# Resistivity times mean free path when the path varies over the Fermi surface

**Problem.** For a constant mean free path $\lambda$ and current along $x$,

$$\frac{1}{\rho\lambda}=G\equiv\frac{e^2}{4\pi^3\hbar}\int_{\rm FS}w\,dS,\qquad w=\left(\frac{v_x}{v}\right)^2,$$

independent of the scattering strength. (a) Show where the constancy of $\lambda$ enters. (b) Drop it and expand. (c) Find the first correction for a cylindrical Fermi surface modelling in-plane transport in PdCoO₂. (d) Evaluate it.

**Premises.** Take a bulk conductor with one spin-degenerate band, a sharp Fermi edge and no magnetic field. Use the linearised Boltzmann equation with relaxation time $\tau(\mathbf k)$, speed $v(\mathbf k)$ and $\lambda=v\tau$. The direction $x$ is a principal axis of the conductivity, and $\langle\cdots\rangle$ denotes the Fermi-surface area average.

## (a) Where the assumption enters

With $d^3k=dS\,dE/(\hbar v)$,

$$\frac1\rho=2e^2\int\frac{d^3k}{(2\pi)^3}\,\tau v_x^2\,\delta(E-E_F)=\frac{e^2}{4\pi^3\hbar}\int_{\rm FS}\lambda\,w\,dS.$$

The assumption enters when $\lambda$ is taken outside the last integral, which leaves the geometrical factor $G$.

## (b) Dropping it

A varying path needs a stated mean. Choose $1/\lambda_0=\langle1/\lambda\rangle$, which is additive when scattering rates add, and write

$$\frac1\lambda=\frac{1+u}{\lambda_0},\qquad\langle u\rangle=0,\quad|u|<1.$$

The geometric series gives

$$\frac{1}{\rho\lambda_0}=\frac{G}{\langle w\rangle}\left\langle\frac{w}{1+u}\right\rangle=G\left[1-\frac{\langle wu\rangle}{\langle w\rangle}+\frac{\langle wu^2\rangle}{\langle w\rangle}-\cdots\right].$$

## (c) The cylinder

Take a circular cylinder of radius $k_F$ and height $2\pi/d$, where $d$ is the layer spacing. The velocity is radial and $x$ lies in the layers, so $w=\cos^2\phi$, with $\phi$ the azimuth from $x$. The area is $4\pi^2k_F/d$ and $\langle w\rangle=1/2$, hence

$$G=\frac{e^2k_F}{hd}.$$

Assume sixfold-symmetric scattering: $u$ has period $\pi/3$. The values of $\cos2\phi$ at $\phi$, $\phi+\pi/3$ and $\phi+2\pi/3$ sum to zero, so $\langle g\cos2\phi\rangle=0$ for any $g$ of that period. Since $w=(1+\cos2\phi)/2$, it follows that $\langle wg\rangle=\langle w\rangle\langle g\rangle$. The first-order term therefore vanishes:

$$\frac{1}{\rho\lambda_0}=G\left\langle\frac1{1+u}\right\rangle=G\left[1+\langle u^2\rangle-\cdots\right].$$

For $u=a\cos6\phi$, the substitution $t=\tan3\phi$ gives

$$\left\langle\frac1{1+u}\right\rangle=\frac1\pi\int_0^\infty\frac{2\,dt}{(1+a)+(1-a)t^2}=\frac1{\sqrt{1-a^2}},$$

so that

$$\boxed{\frac1{\rho\lambda_0}=\frac{e^2k_F}{hd}\,\frac{1}{\sqrt{1-a^2}}=\frac{e^2k_F}{hd}\left[1+\frac{a^2}{2}+O(a^4)\right].}$$

The first relative correction is $a^2/2$. Because $\langle\lambda\rangle=\lambda_0\langle1/(1+u)\rangle$, the relation $1/(\rho\langle\lambda\rangle)=G$ still holds on this cylinder: the correction measures the gap between the arithmetic and harmonic means of $\lambda$.

## (d) Size

Let an isotropic and an anisotropic mechanism act together:

$$\frac1\lambda=\frac1{\lambda_i}+\frac{1+b\cos6\phi}{\lambda_a}.$$

Then $1/\lambda_0=1/\lambda_i+1/\lambda_a$ and $a=b\lambda_0/\lambda_a$.

Assume the model parameters $k_F$ = 10 nm⁻¹, $d$ = 0.6 nm, $\lambda_a$ = 100 nm and $b$ = 0.6, together with the three values of $\lambda_i$ below. The uncorrected product is $1/G$ = 1.55 × 10⁻¹⁵ Ω m².

| $\lambda_i$ (nm) | $\lambda_0$ (nm) | $a$ | $a^2/2$ (%) | $(1-a^2)^{-1/2}-1$ (%) | $\rho\lambda_0$ (Ω m²) |
|---|---|---|---|---|---|
| 25 | 20 | 0.120 | 0.720 | 0.728 | 1.54 × 10⁻¹⁵ |
| 100 | 50 | 0.300 | 4.50 | 4.83 | 1.48 × 10⁻¹⁵ |
| 400 | 80 | 0.480 | 11.5 | 14.0 | 1.36 × 10⁻¹⁵ |

For equally strong mechanisms (middle row), the first correction raises the model's $1/(\rho\lambda_0)$ by 4.50 %, against 4.83 % from the closed form. Scaling both rates by a common factor leaves $a$, and thus $\rho\lambda_0$, unchanged. Weakening the isotropic mechanism alone raises $a$ and lowers $\rho\lambda_0$, so the product now depends on the relative strength of the two mechanisms.

A gap opens between the closed form and the first correction $a^2/2$ as $\lambda_i$ grows past $\lambda_a$ and the anisotropic mechanism takes over. Both are plotted as relative corrections to $1/(\rho\lambda_0)$ against $\lambda_i$, with $\lambda_a$ = 100 nm and $b$ = 0.6 held fixed. They vanish together for short $\lambda_i$, while for long $\lambda_i$, where $a\to b$, the closed form levels off at 25 % and the first correction at only 18 %.

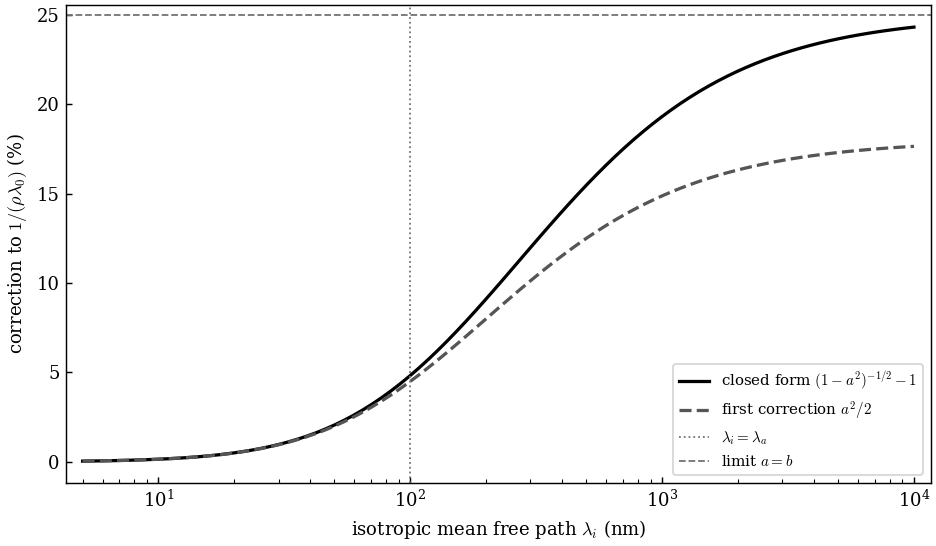

